Question: Where do the trace map and the invariant of the Fibonacci chain come from?

I have a nearest-neighbour tight-binding chain whose site energies, or whose hoppings, take two values in Fibonacci order. Why do the half traces of its transfer matrices obey a closed recursion, and why does that recursion have a conserved quantity? In the hopping model the equation at each site contains two different bonds, so I do not even see how to assign one matrix to each letter. I would also like to see how the ordinary band from −2t to 2t comes back when the two letters are made equal.

Answer

The recursion follows from two facts: each Fibonacci word is the concatenation of the two preceding words, and the transfer matrices are 2 × 2 with determinant 1. A suitable choice of state vector lets us treat both of your models in one calculation.

1. Premises and conventions

Take non-interacting electrons on a chain with one orthonormal orbital per site. Site j has a real energy Vⱼ, and the Hamiltonian matrix element between sites j and j + 1 is tⱼ > 0. All other matrix elements are zero. At a real energy E the amplitudes ψⱼ obey

  tⱼψⱼ₊₁ + tⱼ₋₁ψⱼ₋₁ + Vⱼψⱼ = Eψⱼ.   (1)

The substitution ψⱼ → (−1)ʲψⱼ reverses the sign of every hopping, so the opposite sign convention gives the same spectrum for the infinite chain.

Each site carries a letter, A or B. The letter fixes the energy of that site and the hopping on the bond to its right: (Vⱼ, tⱼ) is (V_A, t_A) or (V_B, t_B). The two models are special cases:

  Diagonal model: t_A = t_B = t, with site energies V_A and V_B.
  Hopping model: V_A = V_B = 0, with hoppings t_A and t_B.

The letters are read from left to right and ordered by the rule

  W₀ = B,  W₁ = A,  Wₙ₊₁ = WₙWₙ₋₁.   (2)

This gives W₂ = AB, W₃ = ABA, W₄ = ABAAB, and so on. For n ≥ 1 each word is the beginning of the next, so the words define an infinite sequence, the Fibonacci chain. The length Fₙ of Wₙ satisfies Fₙ₊₁ = Fₙ + Fₙ₋₁ with F₀ = F₁ = 1. Setting F₋₁ = 0 extends this rule to n = 0.

Matrices are written row by row as [[a, b], [c, d]], and 𝟙 is the 2 × 2 unit matrix.

2. One matrix for each letter

To remove the dependence on two bonds, absorb the left bond into the state. Define the column vector

  uⱼ = (ψⱼ, tⱼ₋₁ψⱼ₋₁).

Solving (1) for ψⱼ₊₁ gives

  ψⱼ₊₁ = [(E − Vⱼ)/tⱼ] ψⱼ − (1/tⱼ)(tⱼ₋₁ψⱼ₋₁).

This is the first component of uⱼ₊₁. The second component, tⱼψⱼ, is tⱼ times the first component of uⱼ. Hence uⱼ₊₁ = Tⱼuⱼ, with

  Tⱼ = [[(E − Vⱼ)/tⱼ, −1/tⱼ], [tⱼ, 0]].   (3)

This matrix contains the parameters of a single letter, so there are two such matrices, T_A and T_B. Their determinant is 0 − (−1/tⱼ)tⱼ = 1. The two components of uⱼ have different units, but the diagonal entries of any product of these matrices, and hence its trace, are dimensionless.

Let Mₙ be the matrix that carries u across the whole word Wₙ. The leftmost letter acts first and therefore stands on the right of the product. In Wₙ₊₁ = WₙWₙ₋₁ the state crosses Wₙ first and Wₙ₋₁ afterwards, so

  Mₙ₊₁ = Mₙ₋₁Mₙ,  M₀ = T_B,  M₁ = T_A.   (4)

For example, ABAAB gives M₄ = M₂M₃ = T_B T_A T_A T_B T_A. Determinants multiply, so det Mₙ = 1 for every n. We also define M₋₁ = M₁M₀⁻¹, which has determinant 1 and makes (4) valid at n = 0.

3. The trace map

A matrix P = [[a, b], [c, d]] with determinant 1 has the inverse [[d, −b], [−c, a]]. Adding the two gives the Cayley–Hamilton relation in the form

  P + P⁻¹ = (tr P) 𝟙.   (5)

Multiply by any 2 × 2 matrix Q and take the trace:

  tr(PQ) + tr(P⁻¹Q) = (tr P)(tr Q).   (6)

Now choose P = Mₙ₋₁ and Q = Mₙ, with n ≥ 1. By (4), the first term is tr Mₙ₊₁. For the second term, use (4) one generation earlier: Mₙ = Mₙ₋₂Mₙ₋₁, so Mₙ₋₂ = MₙMₙ₋₁⁻¹. The trace is cyclic, and therefore tr(Mₙ₋₁⁻¹Mₙ) = tr Mₙ₋₂. Equation (6) becomes

  tr Mₙ₊₁ + tr Mₙ₋₂ = (tr Mₙ₋₁)(tr Mₙ).

Define the half traces xₙ = ½ tr Mₙ and divide by 2:

  xₙ₊₁ = 2xₙxₙ₋₁ − xₙ₋₂.   (7)

This is the trace map. On the triple (x, y, z) = (xₙ, xₙ₋₁, xₙ₋₂) it acts as

  (x, y, z) → (2xy − z, x, y).

The map contains neither the energy nor the parameters of the chain. These enter through the starting triple (x₁, x₀, x₋₁). Two of its members can be read from (3). For the third, multiply T_A by T_B⁻¹ = [[0, 1/t_B], [−t_B, (E − V_B)/t_B]]:

  M₋₁ = [[t_B/t_A, (V_B − V_A)/(t_A t_B)], [0, t_A/t_B]].

The starting values are therefore

  x₁ = (E − V_A)/(2t_A),
  x₀ = (E − V_B)/(2t_B),
  x₋₁ = ½(t_A/t_B + t_B/t_A).   (8)

4. The invariant

Consider the function

  I(x, y, z) = x² + y² + z² − 2xyz − 1,   (9)

which is symmetric in its three arguments. One step of the map keeps x and y and replaces z by w = 2xy − z. The change in I is

  I(w, x, y) − I(x, y, z) = w² − z² − 2xy(w − z) = (w − z)(w + z − 2xy).

The last factor vanishes by the definition of w. Thus I(xₙ₊₁, xₙ, xₙ₋₁) has the same value for every n ≥ 0, and we may evaluate it on the starting triple.

Write a = E − V_A and b = E − V_B, and split I into two parts:

  I = (x₁² + x₀² − 2x₁x₀x₋₁) + (x₋₁² − 1).

Inserting (8) and using the common denominator 4t_A²t_B², the first part becomes

  [a²t_B² + b²t_A² − ab(t_A² + t_B²)]/(4t_A²t_B²) = (b − a)(b t_A² − a t_B²)/(4t_A²t_B²).

The second part is

  ¼(t_A/t_B + t_B/t_A)² − 1 = ¼(t_A/t_B − t_B/t_A)².

Since b − a = V_A − V_B, their sum is

  I = (V_A − V_B)[(E − V_B)t_A² − (E − V_A)t_B²]/(4t_A²t_B²) + ¼(t_A/t_B − t_B/t_A)².   (10)

In the diagonal model the second term vanishes and the square bracket equals (V_A − V_B)t², so

  I = [(V_A − V_B)/(2t)]².   (11)

In the hopping model the first term vanishes, so

  I = ¼(t_A/t_B − t_B/t_A)².   (12)

In both models I is non-negative and independent of E, and it is zero if and only if the two letters have the same parameters. If site energies and hoppings both differ, I is still conserved from one generation to the next, but (10) makes it a linear function of E with slope (V_A − V_B)(t_A² − t_B²)/(4t_A²t_B²).

5. What the invariant measures

Put P = Mₙ₋₁ and Q = Mₙ again, and call the half traces of P, Q and PQ respectively p, q and r. These are three consecutive members of the sequence xₙ. The matrix C = PQP⁻¹Q⁻¹ equals 𝟙 when P and Q commute. To find its trace, use (5) first as Q⁻¹ = 2q𝟙 − Q and then as P⁻¹ = 2p𝟙 − P:

  tr C = 4q² − tr(PQP⁻¹Q) = 4q² − 2p tr(PQ²) + tr[(PQ)²].

Equation (5) also gives Q² = 2qQ − 𝟙 and (PQ)² = 2rPQ − 𝟙. Hence tr(PQ²) = 4qr − 2p and tr[(PQ)²] = 4r² − 2. Collecting terms,

  tr C = 4(p² + q² + r² − 2pqr) − 2 = 2 + 4I.   (13)

If two consecutive matrices commute, then tr C = 2 and I = 0. A nonzero I therefore means that Mₙ₋₁ and Mₙ fail to commute in every generation.

6. From half traces to bands

Repeat the word Wₙ periodically in both directions; call this chain the nth approximant. Crossing one period multiplies u by Mₙ, whose eigenvalues λ satisfy

  λ² − 2xₙλ + 1 = 0.

For |xₙ| ≤ 1 the roots are exp(±iφ) with cos φ = xₙ, and an eigenvector generates a bounded Bloch wave with phase φ per period. For |xₙ| > 1 the roots are real, with one modulus above 1 and one below, so every nonzero solution grows exponentially in at least one direction. By Bloch's theorem, the spectrum of the approximant is the set of energies with

  |xₙ(E)| ≤ 1.   (14)

By the Floquet theory of periodic nearest-neighbour chains with nonzero hoppings, this set consists of Fₙ bands, and two of them touch at an energy E if and only if Mₙ(E) = ±𝟙. Such a matrix commutes with Mₙ₋₁, which forces I = 0 by (13). In either model with I > 0, all Fₙ − 1 gaps of every approximant are therefore open.

The word AB shows this explicitly. In the diagonal model, (7) and (8) give x₂ = (E − V_A)(E − V_B)/(2t²) − 1. This is below −1 between V_A and V_B, so the gap has width |V_A − V_B| = 2t√I. In the hopping model they give x₂ = (E² − t_A² − t_B²)/(2t_A t_B), which is below −1 for |E| < |t_A − t_B|, so the gap has width 2|t_A − t_B|.

7. The periodic limit I = 0

Set I = 0 in either model. The chain is then uniform with hopping t, and we take its common site energy as the zero of energy. The starting values (8) become x₋₁ = 1 and x₀ = x₁ = E/(2t).

For |E| ≤ 2t write E = 2t cos θ, with 0 ≤ θ ≤ π. The solution of (7) is

  xₙ = cos(Fₙθ).   (15)

It holds for n = −1, 0 and 1, because F₋₁ = 0 and F₀ = F₁ = 1. For the induction step, use Fₙ + Fₙ₋₁ = Fₙ₊₁ and Fₙ − Fₙ₋₁ = Fₙ₋₂ in the product formula for cosines:

  2 cos(Fₙθ) cos(Fₙ₋₁θ) = cos(Fₙ₊₁θ) + cos(Fₙ₋₂θ).

This is (7), which proves (15). All these energies satisfy (14).

For |E| > 2t write E = 2st cosh κ, with s = ±1 the sign of E and κ > 0. The hyperbolic cosine obeys the same product formula. The signs also match, since Fₙ₊₁ and Fₙ₋₂ differ by the even number 2Fₙ₋₁. The same induction gives

  xₙ = s^(Fₙ) cosh(Fₙκ).   (16)

Now |xₙ| > 1 for every n ≥ 0, so none of these energies satisfies (14). The half traces diverge, and ln(2|xₙ|)/Fₙ tends to κ, the growth rate per site.

Every approximant thus has the same spectrum,

  −2t ≤ E ≤ 2t,  with E = 2t cos θ.   (17)

The gaps have closed as section 6 requires. For 0 < θ < π the single-site matrix T has the distinct eigenvalues exp(±iθ) and can be diagonalised. Its power Mₙ = T^(Fₙ) therefore equals (−1)ᵐ𝟙 at θ = mπ/Fₙ, for m = 1, …, Fₙ − 1. These are the Fₙ − 1 points where the bands touch.

The invariant is zero both inside and outside the band. What distinguishes the band is that the orbit of the trace map stays bounded there.

8. Numerical illustration

Take a uniform model chain with an assumed hopping t = 1.5 eV. By (17) its band runs from −3 eV to 3 eV. Choose one energy inside the band, E = 2.0 eV, for which θ = 0.84107, and one outside, E = 3.1 eV, for which κ = 0.25749. Iterating (7) from x₋₁ = 1 and x₀ = x₁ = E/(2t) gives the columns headed xₙ, shown beside the closed forms (15) and (16).

  n | Fₙ | xₙ inside | cos(Fₙθ) | xₙ outside | cosh(Fₙκ)
  1 | 1 | 0.6667 | 0.6667 | 1.0333 | 1.0333
  2 | 2 | -0.1111 | -0.1111 | 1.1356 | 1.1356
  3 | 3 | -0.8148 | -0.8148 | 1.3135 | 1.3135
  4 | 5 | -0.4856 | -0.4856 | 1.9497 | 1.9497
  5 | 8 | 0.9025 | 0.9025 | 3.9863 | 3.9863
  6 | 13 | -0.0616 | -0.0616 | 14.231 | 14.231
  7 | 21 | 0.3743 | 0.3743 | 111.51 | 111.51
  8 | 34 | -0.9486 | -0.9486 | 3169.8 | 3169.8

Inside the band the half traces remain between −1 and 1. Outside they grow, and the last row gives ln(2x₈)/34 = 0.25749, reproducing κ. For the last three rows, taken before rounding, x² + y² + z² − 2xyz equals 1.0000 inside and 1.0000 outside, so I = 0 on both orbits.

Inside the band each half trace touches ±1 at Fₙ − 1 energies without crossing, so no gap opens. The curves show x₃, x₄ and x₅, obtained from (7), against E for the uniform chain with t = 1.5 eV. All three leave the interval from −1 to 1 at the same edges, E = ±2t, and beyond them |xₙ| grows faster the longer the word.

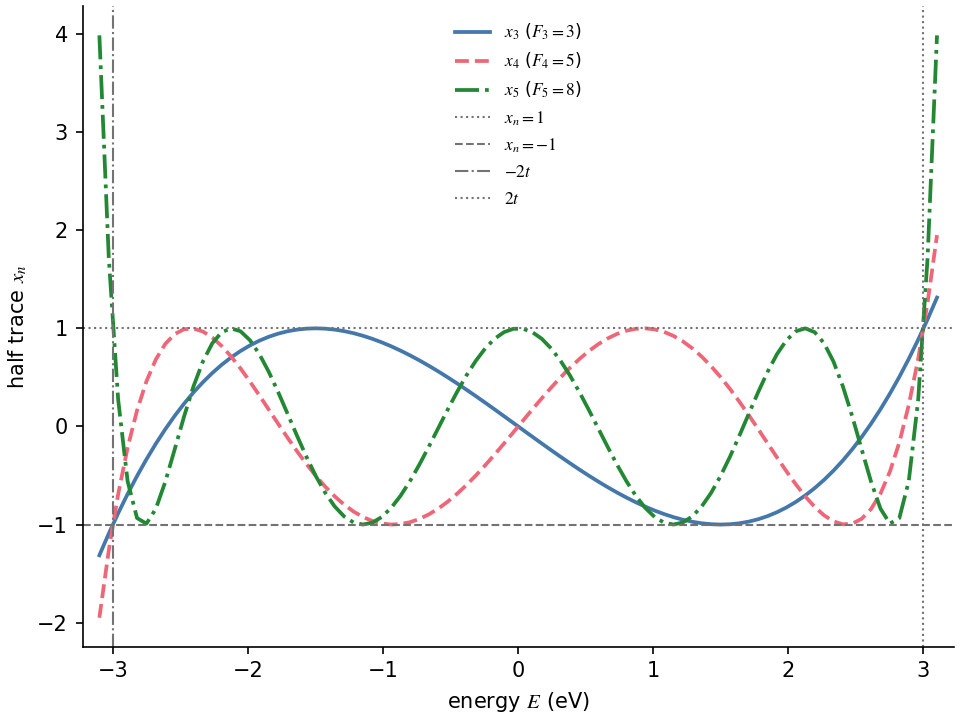

Finally, close the 34 sites of W₈ into a ring. A single-valued wave requires λ = 1, that is x₈ = cos(34θ) = 1, so the trace map predicts the levels 2t cos(2πm/34) with integer m. Direct diagonalisation of the 34 × 34 Hamiltonian gives a lowest level of −3 eV and a highest level of 3 eV. These are the levels m = 17 and m = 0, at the band edges −2t and 2t.